# Thermal broadening of beam–gas collision energies

## Statement

An ion of mass $m$ and fixed velocity $\mathbf v_0\neq 0$ crosses a gas of molecules of mass $M$ with Maxwellian velocities $\mathbf u$ at temperature $T$. Define

$$\mu=\frac{mM}{m+M},\quad \gamma=\frac{m}{m+M},\quad \theta=\gamma k_BT,\quad E_{\rm nom}=\tfrac12\mu v_0^2,\quad E=\tfrac12\mu|\mathbf v_0-\mathbf u|^2 .$$

Averages run over the gas molecules by number density, without a weight for relative speed. Then

$$\langle E\rangle=E_{\rm nom}+\tfrac32\theta,\qquad \operatorname{Var}E=2\theta E_{\rm nom}+\tfrac32\theta^2. \tag{1}$$

For $E_{\rm nom}/\theta\to\infty$ the distribution, scaled by its width, becomes Gaussian, with full width at half maximum

$$W=(16\ln 2\;\gamma k_BT\,E_{\rm nom})^{1/2},\qquad 16\ln2=11.1. \tag{2}$$

If both species are Maxwellian, at $T_m$ and $T_M$, and the cross section $\sigma$ depends on $E$ alone, the rate constant is the thermal $k(T_{\rm eff})$ with

$$T_{\rm eff}=\frac{M\,T_m+m\,T_M}{m+M}. \tag{3}$$

## The smallest exact model

Let $s^2=k_BT/M$. Replace the gas by five velocities:

- $\mathbf u=0$, with weight $2/5$;
- $\mathbf u=\sqrt{5/3}\,s\,\mathbf a$, with weight $3/20$ for each $\mathbf a=(1,1,1),(1,-1,-1),(-1,1,-1),(-1,-1,1)$.

This model satisfies (1) for every $\mathbf v_0$, and no model with fewer velocities does. For a beam along $x$ it has three collision energies:

$$E_0=E_{\rm nom}\ \left(\tfrac25\right),\qquad E_\pm=E_{\rm nom}+\tfrac52\theta\pm\sqrt{\tfrac{10}{3}\theta E_{\rm nom}}\ \left(\tfrac3{10}\text{ each}\right). \tag{4}$$

## Numbers: Si⁺ in hydrogen process gas

Take $m=27.98$ amu, $M=2.016$ amu and $T=300$ K. The model reaction Si⁺ + H₂ → SiH⁺ + H has an assumed threshold $E_t=1$ eV, and the beam is set to $E_{\rm nom}=E_t$. Then $\theta=24.1$ meV, and the three energies are 0.777 eV, 1 eV and 1.34 eV.

| Quantity | Five velocities | Maxwellian gas |
|---|---|---|
| $\langle E\rangle$ / eV | 1.036 | 1.036 |
| Standard deviation / eV | 0.2216 | 0.2216 |
| Full width at half maximum / eV | none (three lines) | 0.5171 |

Equation (2) gives $W=0.5171$ eV. The Maxwellian column comes from numerical evaluation of (6) below.

**Threshold.** Let $\sigma=0$ for $E<E_t$, with $E_t>\tfrac52\theta$. In the five-velocity model, $E_+$ reaches $E_t$ at

$$\sqrt{E_{\rm on}}=\sqrt{E_t-\tfrac53\theta}-\sqrt{\tfrac56\theta},$$

so $E_{\rm on}=0.702$ eV, below the threshold itself. There the fraction of molecules with $E\ge E_t$ jumps from 0 to $3/10$. In the Maxwellian gas the fraction at the same beam energy is 0.088, and it is positive at every $E_{\rm nom}>0$, so the onset is smooth.

The five-velocity fraction climbs in three jumps, the middle one at the threshold itself, while the Maxwellian fraction rises smoothly and crosses each jump. Plotted is the fraction of molecules with $E\ge E_t$ against $E_{\rm nom}$, for Si⁺ in H₂ with $T=300$ K and $E_t=1$ eV held fixed.

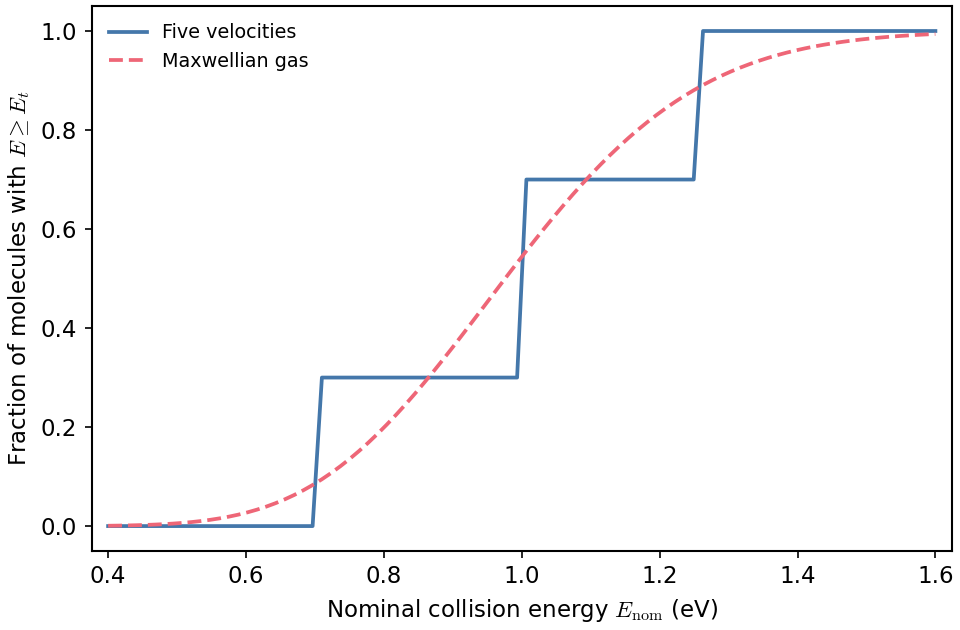

## Proof

**Moments.** Expand $E=E_{\rm nom}-\mu\,\mathbf v_0\cdot\mathbf u+\tfrac12\mu u^2$. A Maxwellian gas has

$$\langle\mathbf u\rangle=0,\quad \langle u_iu_j\rangle=s^2\delta_{ij},\quad \langle \mathbf u\,u^2\rangle=0,\quad \langle u^4\rangle=15s^4. \tag{5}$$

With $\mu s^2=\theta$, the mean is $E_{\rm nom}+\tfrac32\theta$. The variance is $\mu^2v_0^2s^2+\tfrac14\mu^2(15-9)s^4$, which is (1).

The four vectors $\mathbf a$ sum to zero, satisfy $\sum a_ia_j=4\delta_{ij}$ and have $a^2=3$. Hence the moving molecules have $u^2=5s^2$ and the model obeys (5): for example, $\langle u^4\rangle=\tfrac35\cdot25s^4$. Equation (1) follows for it too.

**Five is the minimum.** If (1) holds for all $\mathbf v_0$, comparing powers of $\mathbf v_0$ forces (5). The functions $1,u_x,u_y,u_z$ and $u^2-3s^2$ are then mutually orthogonal under the weights and have positive norms. Five linearly independent functions need at least five points.

**Shape.** The relative velocity $\mathbf g=\mathbf v_0-\mathbf u$ has density $(2\pi s^2)^{-3/2}e^{-|\mathbf g-\mathbf v_0|^2/2s^2}$. Integrating over its directions and using $dE=\mu g\,dg$ gives

$$P(E)=\frac{e^{-(\sqrt E-\sqrt{E_{\rm nom}})^2/\theta}-e^{-(\sqrt E+\sqrt{E_{\rm nom}})^2/\theta}}{\sqrt{4\pi\theta E_{\rm nom}}}. \tag{6}$$

Put $E=E_{\rm nom}+y\sqrt{2\theta E_{\rm nom}}$ with $y$ fixed. As $E_{\rm nom}/\theta\to\infty$, the first exponent tends to $-y^2/2$ and the second exponential vanishes. The limit is a Gaussian of variance $2\theta E_{\rm nom}$; multiplying its standard deviation by $2\sqrt{2\ln2}$ gives (2).

**Two temperatures.** Each component of the relative velocity is a difference of independent Gaussian variables. It is therefore Gaussian, with variance

$$\frac{k_BT_m}{m}+\frac{k_BT_M}{M}=\frac{k_BT_{\rm eff}}{\mu}.$$

This is the relative-velocity distribution of a gas at the single temperature $T_{\rm eff}$, so $k=\langle g\,\sigma(E)\rangle=k(T_{\rm eff})$. For ions at 1000 K in the gas at 300 K, $T_{\rm eff}=347$ K.

Giving each species its own five velocities yields, by (5), $\langle E\rangle=\tfrac32k_BT_{\rm eff}$ and $\operatorname{Var}E=\tfrac32(k_BT_{\rm eff})^2$. These are the mean and variance for Maxwellian species at $T_{\rm eff}$.